## Avalanche energy in unclamped inductive switching

A vertical Ga$_2$O$_3$ heterojunction diode that turns off an inductive current in avalanche absorbs the energy stored in the inductor and also the energy that the supply delivers during the discharge. A loop with one dynamic variable, the inductor current, shows both parts in closed form.

### The one-variable loop

An ideal supply $V_{dd}>0$ feeds an inductor of constant inductance $L$. The far end of the inductor is joined to the diode's cathode, and the anode returns to the negative terminal of the supply. An ideal switch lies in parallel with the diode. The loop has no resistance and no capacitance.

The reverse voltage $v$ is the cathode potential minus the anode potential, and the current $i$ is positive from cathode to anode inside the diode. With these signs, $vi$ is the power that the diode absorbs. For reverse bias the diode is modelled by two branches:

- for $0\le v<V_{av}$ it carries no current;
- for $i>0$ it holds $v=V_{av}$, with $V_{av}>V_{dd}$.

The avalanche is taken as non-destructive, and this characteristic is assumed to stay the same throughout the pulse. The voltage $V_{av}$ is constant in current and time.

While the switch is closed, the diode voltage is zero and the inductor current rises from zero at the rate $V_{dd}/L$. It reaches $I_0$ after

$$t_{on}=\frac{LI_0}{V_{dd}} .$$

The switch opens at this moment, which is taken as $t=0$. The inductor current is continuous and now has to pass through the diode, which therefore enters its avalanche branch.

### Closed solution

Kirchhoff's voltage law for the open switch reads

$$V_{dd}=L\frac{di}{dt}+V_{av}.$$

With $i(0)=I_0$ the solution is a straight line,

$$i(t)=I_0-\frac{V_{av}-V_{dd}}{L}\,t ,$$

which reaches zero at

$$t_{av}=\frac{LI_0}{V_{av}-V_{dd}} .$$

After that the state $i=0$, $v=V_{dd}$ satisfies both the loop equation and the blocking branch, because $V_{dd}<V_{av}$. The avalanche pulse has ended.

The absorbed energy is the voltage times the area of the current triangle:

$$E=\int_0^{t_{av}}V_{av}\,i(t)\,dt=\frac12V_{av}I_0t_{av}
=\frac12LI_0^2\,\frac{V_{av}}{V_{av}-V_{dd}} .$$

The mean power during the pulse is $E/t_{av}=V_{av}I_0/2$, which contains neither $L$ nor $V_{dd}$. At fixed $I_0$ and $V_{av}$, a higher supply voltage thus raises the energy by lengthening the pulse, while the initial power $V_{av}I_0$ and the mean power stay the same.

### Numbers for the model diode

The load is $L=$ 10 µH, the current at turn-off is $I_0=$ 20 A and the supply is $V_{dd}=$ 400 V. The model diode has an assumed avalanche voltage $V_{av}=$ 1200 V. The solution gives:

- stored energy $\tfrac12LI_0^2=$ 2 mJ;
- avalanche time $t_{av}=$ 250 ns;
- absorbed energy $E=$ 3 mJ;
- initial power 24 kW and mean power 12 kW.

The factor $V_{av}/(V_{av}-V_{dd})$ equals 1.50. With the same inductor, turn-off current and avalanche voltage, three supply voltages give the following results.

| $V_{dd}$ (V) | $t_{av}$ (ns) | $E$ (mJ) | $E/(\tfrac12LI_0^2)$ |
|---:|---:|---:|---:|
| 100 | 182 | 2.18 | 1.09 |
| 400 | 250 | 3 | 1.50 |
| 800 | 500 | 6 | 3 |

The mean power is the same in all three rows, so the energies stand in the ratio of the times.

### Where the extra energy comes from

Let the reverse voltage now be any function $v(t)$ for which the current falls from $I_0$ to zero in a finite time $t_f$. Multiplying the loop equation $L\,di/dt=V_{dd}-v$ by $i$ and integrating gives

$$E=\int_0^{t_f}v\,i\,dt=\frac12LI_0^2+V_{dd}Q,\qquad Q=\int_0^{t_f}i\,dt .$$

This is the general energy balance of the lossless loop. The first term is the energy released by the inductor, and the second is the work of the supply on the charge $Q$ that passes during the discharge. The shape of $v(t)$ enters through $Q$.

In the constant-voltage model the charge is the area of the triangle,

$$Q=\frac12I_0t_{av}=\frac{LI_0^2}{2(V_{av}-V_{dd})},$$

and the balance becomes

$$E=\frac12LI_0^2\left(1+\frac{V_{dd}}{V_{av}-V_{dd}}\right)=\frac12LI_0^2\,\frac{V_{av}}{V_{av}-V_{dd}},$$

in agreement with the direct integral. For the model diode at $V_{dd}=$ 400 V the supply contributes 1 mJ during the avalanche.

The work of the supply during the avalanche, $V_{dd}Q$, is smaller than the stored energy $\tfrac12LI_0^2$ at low supply voltage and larger than it above $V_{dd}=V_{av}/2=$ 600 V. The plot shows both parts and their sum $E$ against $V_{dd}$, with $L=$ 10 µH, $I_0=$ 20 A and $V_{av}=$ 1200 V held fixed. The stored part stays constant, so the whole rise of $E$, which steepens as $V_{dd}$ approaches $V_{av}$, comes from the supply.

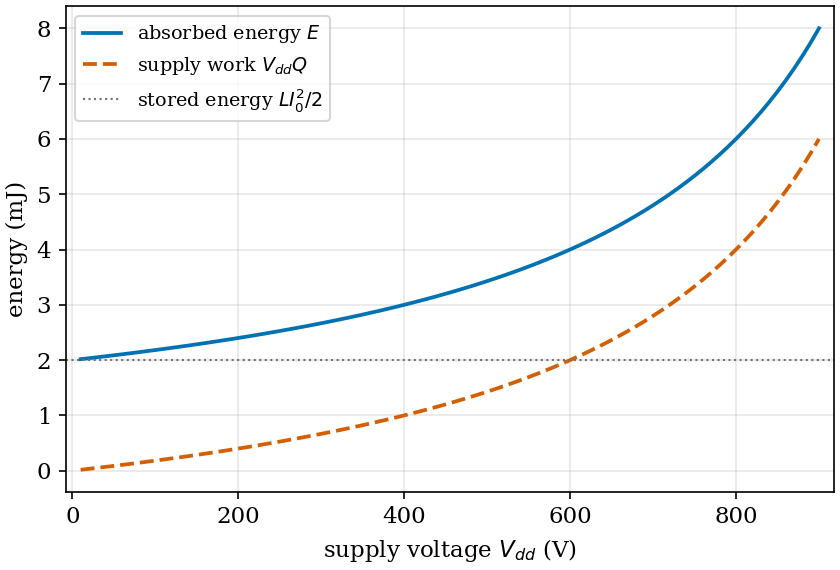

The full switching cycle gives a second check. During $t_{on}$ the supply delivers $V_{dd}I_0t_{on}/2=\tfrac12LI_0^2$, and during $t_{av}$ it delivers $V_{dd}Q$. The sum is $E$. The inductor starts and ends the cycle without current, so all the energy drawn from the supply ends in the diode.

### Comparison with a current-dependent avalanche voltage

Suppose that the avalanche voltage is a continuous function $v(i)$ and stays above $V_{dd}$ for $0\le i\le I_0$. The loop equation gives $dt=-L\,di/(v-V_{dd})$, and the energy becomes an integral over current:

$$E=L\int_0^{I_0}\frac{i\,v(i)}{v(i)-V_{dd}}\,di .$$

A constant $v=V_{av}$ can be taken out of the integral and returns the closed result. For a varying voltage, write

$$\frac{v}{v-V_{dd}}=1+\frac{V_{dd}}{v-V_{dd}},$$

which decreases as $v$ grows. If $V_1\le v(i)\le V_2$ with $V_1>V_{dd}$, it follows that

$$\frac12LI_0^2\frac{V_2}{V_2-V_{dd}}\le E\le\frac12LI_0^2\frac{V_1}{V_1-V_{dd}} .$$

The constant-voltage formula, evaluated at the two ends of the voltage range, therefore encloses the energy.

A linear characteristic $v=V_{av}+ri$ with $r>0$ shows this in closed form. With $D=V_{av}-V_{dd}$,

$$E_r=\frac12LI_0^2+LV_{dd}\left[\frac{I_0}{r}-\frac{D}{r^2}\ln\!\left(1+\frac{rI_0}{D}\right)\right].$$

The expansion $\ln(1+z)=z-z^2/2+O(z^3)$ turns the bracket into $I_0^2/(2D)$ as $r\to0$, and $E_r$ goes over into $E$.

For an assumed avalanche resistance $r=$ 5 Ω, the voltage of the model diode runs from 1300 V at turn-off to 1200 V at the end of the pulse. The bounds are 2.889 mJ and 3.000 mJ, and the closed form gives $E_r=$ 2.924 mJ between them. This is 2.5 percent below the constant-voltage value. The higher voltage shortens the discharge, less charge passes through the supply, and the diode absorbs less energy even though its voltage is higher.